# Stress-driven roughening of a solid-phase regrowth front

An amorphous layer on a compressed crystal regrows by the advance of the amorphous–crystalline front. I want the rate at which a small ripple on that front grows or decays. To get it I need the stress that the ripple sets up in the crystal, the response of the local front velocity to that stress and to curvature, and the equation for the ripple amplitude that follows from the two.

## 1. Conventions and premises

I put $z$ along the growth direction [001], and $x$ and $y$ along [100] and [010]. The crystal fills $z<h(x,t)$ and the amorphous phase lies above it. The front is

$$h(x,t)=\bar h(t)+a(t)\cos qx , \tag{1}$$

with amplitude $a>0$, wavenumber $q>0$ and wavelength $\lambda=2\pi/q$. Nothing depends on $y$. A crest, where $\cos qx=1$, is a place where the crystal reaches furthest into the amorphous phase. Height above the mean front is $\zeta=z-\bar h$.

With $h_x=\partial h/\partial x$, the unit normal pointing out of the crystal, the unit tangent in the $x$–$z$ plane and the curvature are

$$\mathbf n=\frac{(-h_x,\,0,\,1)}{\sqrt{1+h_x^2}},\qquad \mathbf u=\frac{(1,\,0,\,h_x)}{\sqrt{1+h_x^2}},\qquad \kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}} . \tag{2}$$

The curvature is thus positive at a crest. I count tensile stress as positive, so an in-plane compression of size $s>0$ means $\sigma_{xx}=\sigma_{yy}=-s$. Repeated indices are summed. The temperature $T$ is uniform and constant, and $k$ is Boltzmann's constant.

My premises are the following.

**P1. Crystal.** An alloy layer of uniform, fixed composition is coherent with a semi-infinite substrate and contains no dislocations. Layer and substrate are linearly elastic, with the same cubic constants $C_{11}$, $C_{12}$, $C_{44}$. The stress-free lattice parameter of the alloy exceeds that of the substrate by a small fraction $\varepsilon_m$. The front stays inside the alloy.

**P2. Amorphous side.** The amorphous phase is stress-free and takes up the volume change of crystallisation without developing stress. The front carries no interface stress. The crystal is therefore traction-free at the front: $\sigma_{ij}n_j=0$.

**P3. Equilibrium.** The crystal is in mechanical equilibrium at each instant, without body forces.

**P4. Free energies.** Turning unstressed amorphous material into unstressed crystal releases a free energy $g_0$ per volume of crystal. The front has a free energy $\gamma>0$ per area.

**P5. Kinetics.** The normal velocity is a mobility times the local driving free energy per volume, $v_n=MF$. The mobility is thermally activated, and the stress in the crystal at the front lowers its barrier by the work $V_{ij}\sigma_{ij}$:

$$M=M_0\exp\!\left(\frac{V_{ij}\sigma_{ij}}{kT}\right). \tag{3}$$

The tensor $V_{ij}$ has the dimension of a volume and has constant components in the local frame formed by $\mathbf u$, the $y$ axis and $\mathbf n$. Neither $M_0$ nor $\gamma$ depends on the orientation of the front.

**P6. Small ripple.** I work to first order in $a$. This presupposes that the slope $qa$ and the relative changes of $M$ and $F$ along the front are all small compared with one.

## 2. Driving force and mobility at a point of the front

To find $F$, I displace the front along $\mathbf n$ by a small distance $\delta n$, which may vary from place to place, and collect the changes in the total free energy $\Phi$. On an element of area $dS$ there are three.

First, a volume $\delta n\,dS$ crystallises, which by P4 releases $g_0\,\delta n\,dS$. Second, the area of the element changes by $\kappa\,\delta n\,dS$, which costs $\gamma\kappa\,\delta n\,dS$. Third, the new crystal is coherent with the crystal beneath it and so carries the local elastic energy density $w=\tfrac12\sigma_{ij}\varepsilon_{ij}$, where $\varepsilon_{ij}$ is the elastic strain. This costs $w\,\delta n\,dS$.

The displacements in the crystal that was already there also readjust. By the principle of virtual work, which applies because of P3, the resulting first-order change of energy equals the work of the tractions on the boundary. That work is zero, since the front is traction-free and the deep substrate does not move. Hence

$$\delta\Phi=-\int F\,\delta n\,dS,\qquad F=g_0-w-\gamma\kappa . \tag{4}$$

Next I reduce the exponent in (3). By P2 every stress component with an index along $\mathbf n$ vanishes at the front. The shear $\sigma_{uy}$ vanishes because the elastic problem is symmetric under $y\to-y$. Two components remain, $\sigma_{uu}$ and $\sigma_{yy}$. Writing $V_u$ and $V_y$ for the corresponding diagonal components of $V_{ij}$, I have

$$v_n=M_0\exp\!\left(\frac{V_u\sigma_{uu}+V_y\sigma_{yy}}{kT}\right)\left(g_0-w-\gamma\kappa\right). \tag{5}$$

With positive $V_u$ and $V_y$, compression lowers the mobility. The stress enters (5) twice, through the mobility and through $w$, and I keep both.

## 3. The flat front

In the cube axes Hooke's law reads

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{E},\qquad 2\varepsilon_{xz}=\frac{\sigma_{xz}}{C_{44}}, \tag{6}$$

with the other components given by permuting the axes. Inverting the stiffness matrix gives Young's modulus and Poisson's ratio for loading along a cube axis:

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}} . \tag{7}$$

Under a flat front, coherence with the substrate imposes $\varepsilon_{xx}=\varepsilon_{yy}=-\varepsilon_m$ in the alloy. Equilibrium and P2 give $\sigma_{zz}=0$ and no shear stress. Putting $\sigma_{xx}=\sigma_{yy}=-s$ into (6) gives $-\varepsilon_m=-s(1-\nu)/E$, so the compression and the elastic energy density are

$$s=\frac{E\,\varepsilon_m}{1-\nu},\qquad w_0=s\,\varepsilon_m=\frac{(1-\nu)s^2}{E} . \tag{8}$$

I define the net driving free energy per volume $g$, the activation volume $V$ of the flat front and the capillary length $G$ by

$$g=g_0-w_0,\qquad V=V_u+V_y,\qquad G=\frac{\gamma}{g} . \tag{9}$$

I require $g>0$, so that the crystal grows. With $\kappa=0$, equation (5) gives the velocity of the flat front,

$$v=M_0\,g\,\exp\!\left(-\frac{Vs}{kT}\right). \tag{10}$$

## 4. The stress under a rippled front

### Boundary conditions

I write the stress as the flat-front stress plus a perturbation $\tau_{ij}$ of first order in $a$, with strain $e_{ij}$. The misfit is already contained in the flat-front state. The buried interface between alloy and substrate is flat and by P1 separates media of equal stiffness. The perturbation therefore obeys the equations of one homogeneous half-space, and the thickness of the crystalline alloy does not enter.

To first order $\mathbf n=(-h_x,0,1)$. The $x$ component of the traction condition is $(-s)(-h_x)+\tau_{xz}=0$, and the $z$ component is $\tau_{zz}=0$. I may impose both at $\zeta=0$: the flat-front stress is uniform in the alloy, and moving the point at which $\tau_{ij}$ is evaluated by $a\cos qx$ changes it at second order. Since $h_x=-qa\sin qx$,

$$\tau_{xz}=s\,qa\sin qx,\qquad \tau_{zz}=0\qquad\text{at }\zeta=0 . \tag{11}$$

The perturbation must also vanish as $\zeta\to-\infty$.

### Field equation

Nothing depends on $y$ and the substrate fixes the length along $y$, so $e_{yy}=0$. By (6) this means

$$\tau_{yy}=\nu(\tau_{xx}+\tau_{zz}). \tag{12}$$

Eliminating $\tau_{yy}$ from the other components of (6) gives

$$e_{xx}=b_1\tau_{xx}+b_2\tau_{zz},\qquad e_{zz}=b_2\tau_{xx}+b_1\tau_{zz},\qquad 2e_{xz}=\frac{\tau_{xz}}{C_{44}}, \tag{13}$$

where, with the help of (7),

$$b_1=\frac{1-\nu^2}{E}=\frac{C_{11}}{C_{11}^2-C_{12}^2},\qquad b_2=-\frac{\nu(1+\nu)}{E}=-\frac{C_{12}}{C_{11}^2-C_{12}^2} .$$

The two equilibrium equations, $\partial_x\tau_{xx}+\partial_\zeta\tau_{xz}=0$ and $\partial_x\tau_{xz}+\partial_\zeta\tau_{zz}=0$, are satisfied identically if I derive the stresses from an Airy function $\varphi$, with $\tau_{xx}=\partial_\zeta^2\varphi$, $\tau_{zz}=\partial_x^2\varphi$ and $\tau_{xz}=-\partial_x\partial_\zeta\varphi$. The boundary data (11) contain a single wavenumber, so I take $\varphi=f(\zeta)\cos qx$. Then

$$\tau_{xx}=f''\cos qx,\qquad \tau_{zz}=-q^2f\cos qx,\qquad \tau_{xz}=qf'\sin qx , \tag{14}$$

and the conditions (11) become

$$f(0)=0,\qquad f'(0)=sa . \tag{15}$$

The strains must derive from a displacement field, which requires the compatibility condition $\partial_\zeta^2e_{xx}+\partial_x^2e_{zz}=2\,\partial_x\partial_\zeta e_{xz}$. Inserting (13) and (14) and cancelling $\cos qx$, I get

$$b_1f''''-2b_2q^2f''+b_1q^4f=\frac{q^2f''}{C_{44}} .$$

After division by $b_1$ this is

$$f''''-(\eta^2-2)\,q^2f''+q^4f=0, \tag{16}$$

with

$$\eta^2=2+\frac{2b_2+1/C_{44}}{b_1}=\frac{(C_{11}-C_{12})(C_{11}+C_{12}+2C_{44})}{C_{11}C_{44}} . \tag{17}$$

A stable cubic crystal has $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$. These conditions make $C_{11}$ and $C_{11}+C_{12}$ positive too, so $\eta^2>0$, and I take $\eta>0$. An isotropic solid has $C_{11}-C_{12}=2C_{44}$. The second bracket in (17) is then $2C_{11}$, and $\eta=2$.

### Solution

With $D=d/d\zeta$, equation (16) factorises as

$$(D^2+\eta qD+q^2)(D^2-\eta qD+q^2)f=0 .$$

For a trial function $e^{pq\zeta}$ the second factor gives $p^2-\eta p+1=0$. Its roots $p_1$ and $p_2$ have product 1 and sum $\eta>0$. They are either both real and positive or a complex pair with real part $\eta/2$, and in both cases the solutions decay into the crystal. The first factor has the roots $-p_1$ and $-p_2$, whose solutions grow with depth and must be discarded. The admissible $f$ therefore obeys

$$f''-\eta qf'+q^2f=0 . \tag{18}$$

The solution that meets (15) is

$$f=sa\,\frac{e^{p_1q\zeta}-e^{p_2q\zeta}}{q\,(p_1-p_2)} ,$$

which becomes $f=sa\,\zeta e^{q\zeta}$ in the isotropic limit $p_1,p_2\to1$.

For the front I need $f''(0)$. Setting $\zeta=0$ in (18) and using (15) gives $f''(0)=\eta q\,sa$. Equations (14) and (12) then give

$$\tau_{xx}=\eta s\,qa\cos qx,\qquad \tau_{yy}=\nu\eta s\,qa\cos qx\qquad\text{at }\zeta=0 . \tag{19}$$

The stress along the tangent is $\sigma_{uu}=(\sigma_{xx}+2h_x\sigma_{xz}+h_x^2\sigma_{zz})/(1+h_x^2)$. Both $h_x$ and $\sigma_{xz}$ are of first order, so to that order $\sigma_{uu}=\sigma_{xx}$. The two stresses that enter the mobility are

$$\sigma_{uu}=-s\,(1-\eta\,qa\cos qx),\qquad \sigma_{yy}=-s\,(1-\nu\eta\,qa\cos qx). \tag{20}$$

The compression along the tangent is relieved at the crests and concentrated in the troughs. The compression along the ridges follows it, with a modulation $\nu$ times as large.

## 5. The equation for the amplitude

I now expand each factor of (5) to first order.

**Mobility.** By (20) the exponent is $-Vs/kT+\eta(V_u+\nu V_y)s\,qa\cos qx/kT$. The ripple thus acts through the combination

$$V_r=V_u+\nu V_y , \tag{21}$$

and expanding the exponential gives

$$M=M_0\,e^{-Vs/kT}\left(1+\frac{\eta V_rs}{kT}\,qa\cos qx\right). \tag{22}$$

**Elastic energy.** The density $w$ is a quadratic form in the stress with $\partial w/\partial\sigma_{ij}=\varepsilon_{ij}$. Its first-order change is therefore the flat-front strain contracted with $\tau_{ij}$. That strain has no shear components, and $\tau_{zz}=0$ at the front, so the change is $-\varepsilon_m(\tau_{xx}+\tau_{yy})$. With (19) and $w_0=s\varepsilon_m$,

$$w=w_0\left[1-\eta(1+\nu)\,qa\cos qx\right]. \tag{23}$$

**Curvature.** From (1) and (2), $\kappa=q^2a\cos qx$. Putting this and (23) into (4), and using (9),

$$F=g\left[1+\eta(1+\nu)\frac{w_0}{g}\,qa\cos qx-Gq^2a\cos qx\right]. \tag{24}$$

**Kinematics.** A front that moves with normal velocity $v_n$ rises at fixed $x$ at the rate $\partial h/\partial t=v_n\sqrt{1+h_x^2}$. The square root differs from one at second order, so $\partial h/\partial t=MF$. I multiply (22) by (24), drop the term in $a^2$, and use (10):

$$\frac{d\bar h}{dt}+\frac{da}{dt}\cos qx=v\left[1+(Aq-Gq^2)\,a\cos qx\right].$$

Here the dimensionless coefficient $A$ is the sum of a kinetic part, from the mobility, and an elastic part, from the driving force:

$$A=A_k+A_e,\qquad A_k=\frac{\eta V_rs}{kT},\qquad A_e=\eta(1+\nu)\frac{w_0}{g}=\frac{\eta(1-\nu^2)s^2}{Eg} . \tag{25}$$

The terms independent of $x$ give $d\bar h/dt=v$, so the mean front advances like a flat one. The terms in $\cos qx$ give

$$\boxed{\;\frac{da}{dt}=\omega a,\qquad \omega(q)=v\,\bigl(Aq-Gq^2\bigr)\;} \tag{26}$$

This is the growth rate under P1 to P6, for a ripple whose wavevector lies along a cube axis.

Each term has a definite origin. For $V_rs>0$ the relieved crests are more mobile than the troughs and pull ahead, which gives $A_k$. The crests also store less elastic energy and so have a larger driving force, which gives $A_e$. Both terms are linear in $q$ because the stress modulation (19) is proportional to the slope amplitude $qa$. Capillarity lowers the driving force at the crests in proportion to the curvature, and so is quadratic in $q$.

## 6. Consequences

### The unstable band

For $A>0$ the rate (26) is positive for $0<q<q_c$ and negative for $q>q_c$, where

$$q_c=\frac{A}{G},\qquad \lambda_c=\frac{2\pi}{q_c}=\frac{2\pi G}{A} . \tag{27}$$

Ripples longer than $\lambda_c$ grow and shorter ones decay. The derivative $d\omega/dq=v(A-2Gq)$ vanishes at $q_m=q_c/2$, and the second derivative $-2vG$ is negative. The fastest ripple therefore has

$$\lambda_m=2\lambda_c=\frac{4\pi G}{A},\qquad \omega_m=\frac{vA^2}{4G} . \tag{28}$$

### Growth per distance regrown

The coefficients in (26) are constant in time, so $a=a_i\,e^{\omega t}$ for an initial amplitude $a_i$. In the time $t$ the mean front advances by $H=vt$. Eliminating $t$ gives

$$\frac{a}{a_i}=\exp\!\left[(Aq-Gq^2)H\right]. \tag{29}$$

The fastest ripple grows by a factor $e$ over the distance

$$L=\frac{v}{\omega_m}=\frac{4G}{A^2} . \tag{30}$$

The prefactor $M_0$ has dropped out of (27), (29) and (30). It sets the duration of the regrowth, but it affects neither the unstable band nor the amplification reached at a given depth.

### The sign of the stress

Nothing in the derivation used the sign of $s$, so (26) also covers a layer in tension, with $s<0$. The part $A_k$ is odd in $s$ and the part $A_e$ is even. Their ratio is

$$\frac{A_e}{A_k}=\frac{(1-\nu^2)\,s\,kT}{E\,g\,V_r} . \tag{31}$$

Take $V_r>0$. Under compression both parts are positive, and there is an unstable band at any $s>0$ for which $g>0$. Under tension they have opposite signs. If the magnitude of the ratio (31) is below one, $A$ is then negative and ripples of every wavelength decay.

### Growth of ripples that cost free energy

I can find the free energy of a ripple from (4) by raising its amplitude at fixed $\bar h$, with $\delta n=\cos qx\,\delta a$. Inserting (24) and averaging over a wavelength, where $\cos^2qx$ has the mean $1/2$, gives a change per area of $\tfrac12ga\,(Gq^2-A_eq)\,\delta a$. Integration from zero amplitude gives, per area of the mean front,

$$\Delta\Phi=\tfrac14\,g\,a^2\,(Gq^2-A_eq). \tag{32}$$

For $A_k>0$, the ripples with $A_e/G<q<A/G$ thus have a higher free energy than a flat front at the same mean height, and yet they grow. In this range the driving force is smaller at the crests than in the troughs, but the difference in mobility outweighs it. The total free energy still falls, because (4) with $\delta n=MF\,dt$ gives $d\Phi/dt=-\int MF^2\,dS$, which is negative. The free energy released by the advancing front pays for the ripple.

### The isotropic, mobility-controlled form

I now add two premises: the crystal is elastically isotropic, so that $\eta=2$, and the ratio (31) is small enough for $A_e$ to be dropped. By (27), dropping $A_e$ lengthens $\lambda_c$ by the factor $1+A_e/A_k$. For compression with $V_r>0$, equations (26) and (27) become

$$\boxed{\;\omega=v\left[\frac{2V_rs}{kT}\,q-Gq^2\right],\qquad \lambda_c=\frac{\pi G\,kT}{V_rs}\;} \tag{33}$$

The volume in (33) is $V_r$ of (21), whereas the flat front slows as $\exp(-Vs/kT)$ with $V=V_u+V_y$. If the mobility responds to the compression along the ripple's wavevector and not to that along its ridges, then $V_y=0$ and $V_r=V$. If the two in-plane directions are equivalent, then $V_u=V_y=V/2$ and $V_r=(1+\nu)V/2$. The two cases differ because the misfit compresses both in-plane directions equally, while the ripple modulates them in the ratio $1:\nu$.

## 7. Illustration: compressed silicon–germanium on silicon

I take a model Si–Ge layer with germanium fraction 0.1 on (001) silicon, regrowing at 550 °C, that is at $T$ = 823 K, over a distance $H$ = 20 nm.

For the stiffnesses I start from compiled values, those for silicon as listed by Oses (2018) and those for germanium as listed by Råsander (2015). I assume that they hold at the annealing temperature and interpolate linearly in composition. Following P1, I give the substrate the same constants as the alloy.

| Constant | Si (GPa) | Ge (GPa) | Model alloy (GPa) |
|---|---|---|---|
| $C_{11}$ | 165.64 | 129 | 162.0 |
| $C_{12}$ | 63.94 | 48 | 62.3 |
| $C_{44}$ | 79.51 | 67 | 78.3 |

The remaining parameters are assumed, so the results below belong to the model:

- misfit $\varepsilon_m$ = 0.004;
- free energy of crystallisation $g_0$ = 800 J/cm³;
- interface energy $\gamma$ = 0.5 J/m²;
- activation volumes $V_u$ = 3 Å³ and $V_y$ = 3 Å³, equal because I treat [100] and [010] as equivalent;
- velocity of the unstressed flat front $M_0g_0$ = 0.2 nm/s;
- initial ripple amplitude $a_i$ = 0.05 nm.

**Flat front.** Equation (7) gives $E$ = 127 GPa and $\nu$ = 0.278. By (8) the compression is $s$ = 0.705 GPa and the stored energy is $w_0$ = 2.82 J/cm³. This leaves $g$ = 797 J/cm³, and the capillary length is $G$ = 0.627 nm. The exponent $Vs/kT$ is 0.372, so by (10) the front moves at $v$ = 0.137 nm/s and covers the distance $H$ in 146 s.

**Coefficients.** Equation (17) gives $\eta$ = 1.73, and (21) gives $V_r$ = 3.83 Å³. From (25), $A_k$ = 0.412 and $A_e$ = 0.00782, so $A$ = 0.419. The kinetic part is 53 times the elastic part.

**Unstable band.** By (27), ripples longer than $\lambda_c$ = 9.40 nm grow. The isotropic, mobility-controlled form (33) gives 8.28 nm with the same $V_r$, $s$ and $G$. This is shorter because the isotropic factor 2 exceeds $\eta$ by more than the dropped elastic part makes up. By (28) the fastest ripple has $\lambda_m$ = 18.8 nm and $\omega_m$ = 0.00963 s⁻¹, and by (30) it grows by a factor $e$ for each 14.3 nm of regrowth. Equations (26) and (29) give the following rates and amplifications over the distance $H$.

| $\lambda$ (nm) | $\omega$ (s⁻¹) | $a/a_i$ |
|---|---|---|
| 7 | −0.0177 | 0.0760 |
| 12 | 0.00655 | 2.59 |
| 18.8 (fastest) | 0.00963 | 4.07 |
| 60 | 0.00509 | 2.10 |

**Check of P6.** The fastest ripple ends with an amplitude of 0.203 nm and a slope amplitude $q_ma$ = 0.068, which is below a tenth. The relative modulations in (22) and (24) are $A_kq_ma$, $A_eq_ma$ and $Gq_m^2a=\tfrac12Aq_ma$. Since $A<1$, each is smaller than the slope amplitude, so the small-ripple premise is met over the whole distance.

**Role of the mobility.** With $V_u=V_y=0$ and everything else unchanged, the elastic part alone would set the threshold at 504 nm, and no ripple would grow by more than a factor 1.0005 over the distance $H$. With the assumed activation volumes and a tension of the same size, $A$ would be −0.404, and every ripple would decay. The amplification by a factor 4.07 in the compressed model layer therefore comes from the stress dependence of the mobility, which lets the relieved crests outrun the more strongly compressed troughs.

The plot below shows the amplification (29) against wavelength after $H$ = 20 nm of regrowth, for a stress of magnitude 0.705 GPa at 550 °C. Under compression the full result crosses one at $\lambda_c$ and peaks at $\lambda_m$, while the isotropic, mobility-controlled form (33) overestimates the peak, giving 6.1 in place of 4.1, and puts it at a shorter wavelength. With $V_u=V_y=0$ the curve never rises visibly above one, and under tension it stays below one at every wavelength.

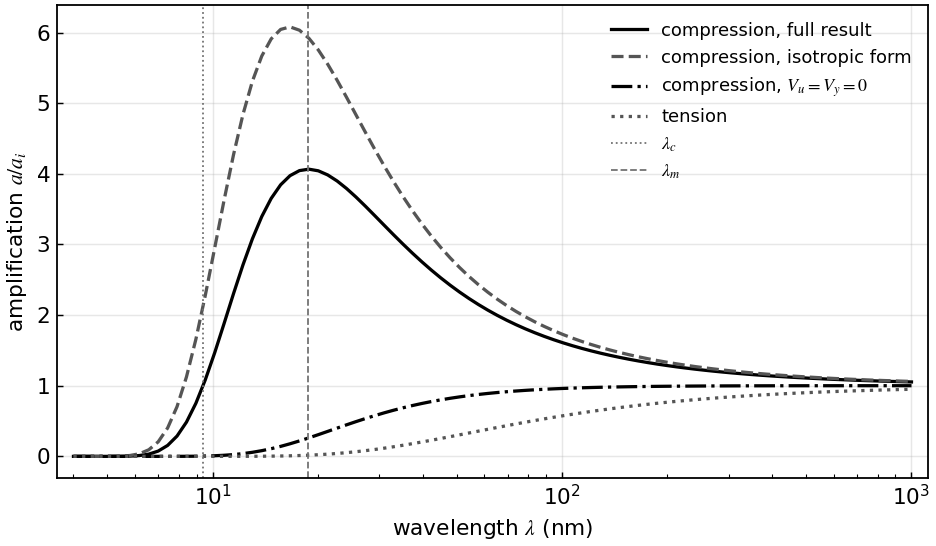

